Student: How can a polynomial fix a droplet's size?

Lecturer: Its powers label orbitals. Take N identical particles in one spin state in the lowest Landau level, in symmetric gauge, with charge times field along the plane's positive normal. With magnetic length ℓ and z = (x + iy)/ℓ, orbital k is zᵏ exp(−|z|²/4), with angular momentum kħ. Assume the Laughlin state, with m a positive integer:

Ψ = ∏_{i<j} (zᵢ − zⱼ)ᵐ exp(−Σ|zᵢ|²/4).

Exchange gives (−1)ᵐ: odd m for fermions, even for bosons. For m = 1 the product is, up to sign, the Vandermonde determinant, so Ψ is the Slater determinant of orbitals 0 to N − 1.

Student: Dimensional analysis already says that any radius is ℓ times a function of N and m.

Lecturer: Counting supplies the function. The N(N − 1)/2 pairs each contribute degree m, and each coordinate enters N − 1 pairs. The total angular momentum and highest orbital are therefore

L = ħmN(N − 1)/2, K = m(N − 1).

Orbital K has its peak density at r² = 2Kℓ².

Student: But Gaussian tails have no edge. Your radius is arbitrary.

Lecturer: Try another definition. Integration gives ⟨r²⟩ = 2(k + 1)ℓ² in orbital k, and r² is diagonal in k. Per particle, then, ⟨r²⟩ = 2ℓ²(L/(Nħ) + 1). A uniform disc with this moment has

R² = 2⟨r²⟩ = 2mNℓ²[1 + (2 − m)/(mN)].

Both definitions approach 2mNℓ² at large N; for m = 2 this correction vanishes. In orbital K the relative standard deviation of r² is 1/√(K + 1), so the outermost orbital crosses from blob to thin ring as K grows past order one.

Student: One particle fills its one orbital. That isn't filling 1/m.

Lecturer: Right. Define the filling as particles per available orbital:

ν = N/(K + 1) = (1/m)[1 + (m − 1)/(mN) + O(N⁻²)].

It equals 1 for N = 1 or m = 1. For m > 1 the relative excess, mν − 1 = (m − 1)/(K + 1), falls to a tolerance δ at

N* = (m − 1)(1 + δ)/(mδ).

Student: Couldn't large m replace large N?

Lecturer: No. At fixed N > 1, expanding in 1/K gives mν = [N/(N − 1)][1 − 1/K + O(K⁻²)], which tends to N/(N − 1).

Student: Give me sizes.

Lecturer: For electrons in a model semiconductor channel, ℓ = √(ħ/(eB)), so R scales as 1/√B. Take B = 10 T, N = 100 and m = 3. Then ℓ = 8.11 nm, R = 198 nm and ν = 0.336. For δ = 0.01, N* = 67.3: this droplet is past the crossover.

Student: Rubidium atoms are neutral, though.

Lecturer: Rotation replaces the field. For mass M in a planar harmonic trap of angular frequency ω, rotating at 0 ≤ Ω < ω, the rotating-frame oscillator levels are

E = ħω + ħ(ω − Ω)k + ħ(ω + Ω)n, with k, n = 0, 1, …

The n = 0 states are our orbitals, with ℓ = √(ħ/(2Mω)). They become degenerate as Ω → ω. Orbital K lies below every n = 1 level when (ω − Ω)K < ω + Ω, that is, Ω/ω > (K − 1)/(K + 1).

Take 10 bosonic rubidium atoms of mass 87 amu, m = 2, and an assumed ω/2π = 100 Hz. This model has L = 90ħ, K = 18, ℓ = 762 nm and R = 4820 nm, and the level crossing lies at Ω/ω = 0.895. Its filling is 0.526, exceeding 1/2 by 5.3 percent; meeting the same tolerance takes N above 50.5.

The relative excess mν − 1 is plotted against N for m = 2, m = 3 and the limit m → ∞, where it equals 1/(N − 1). All three curves fall as 1/N at large N, and raising m at fixed N only increases the excess. The line δ = 0.01 is crossed at N* = 50.5 for m = 2 and N* = 67.3 for m = 3, so our 10 atoms lie above the tolerance and our 100 electrons below it.

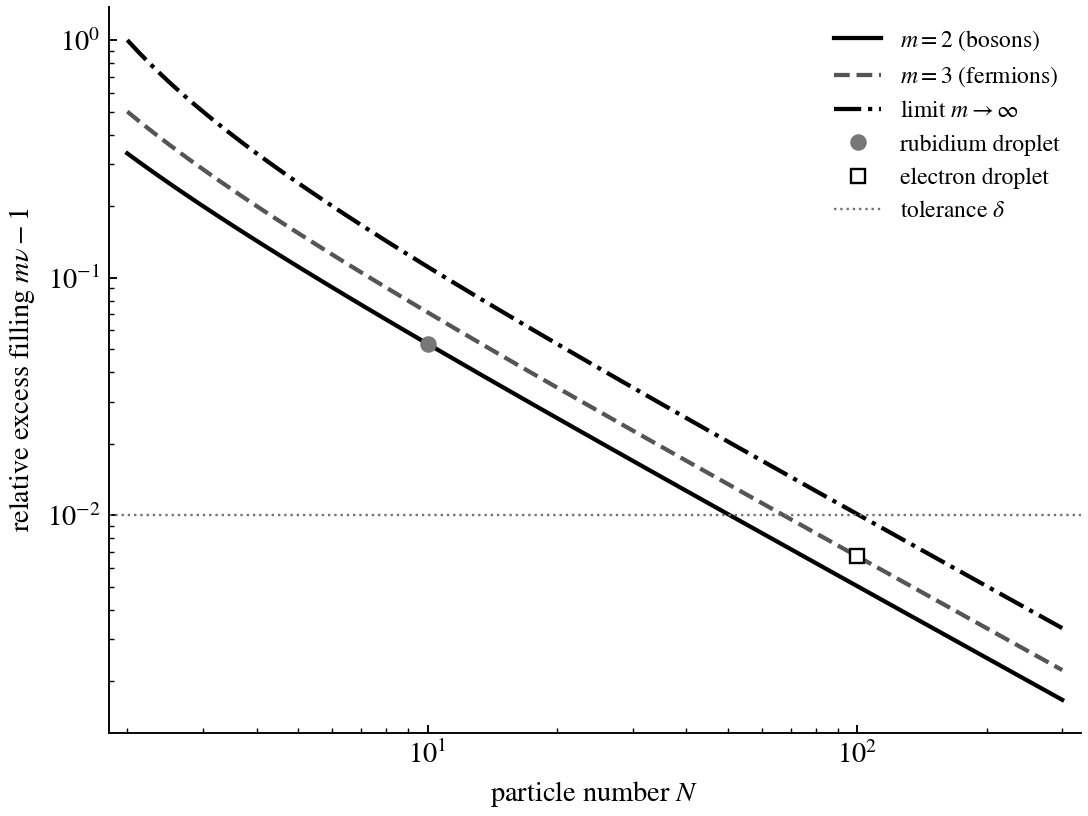

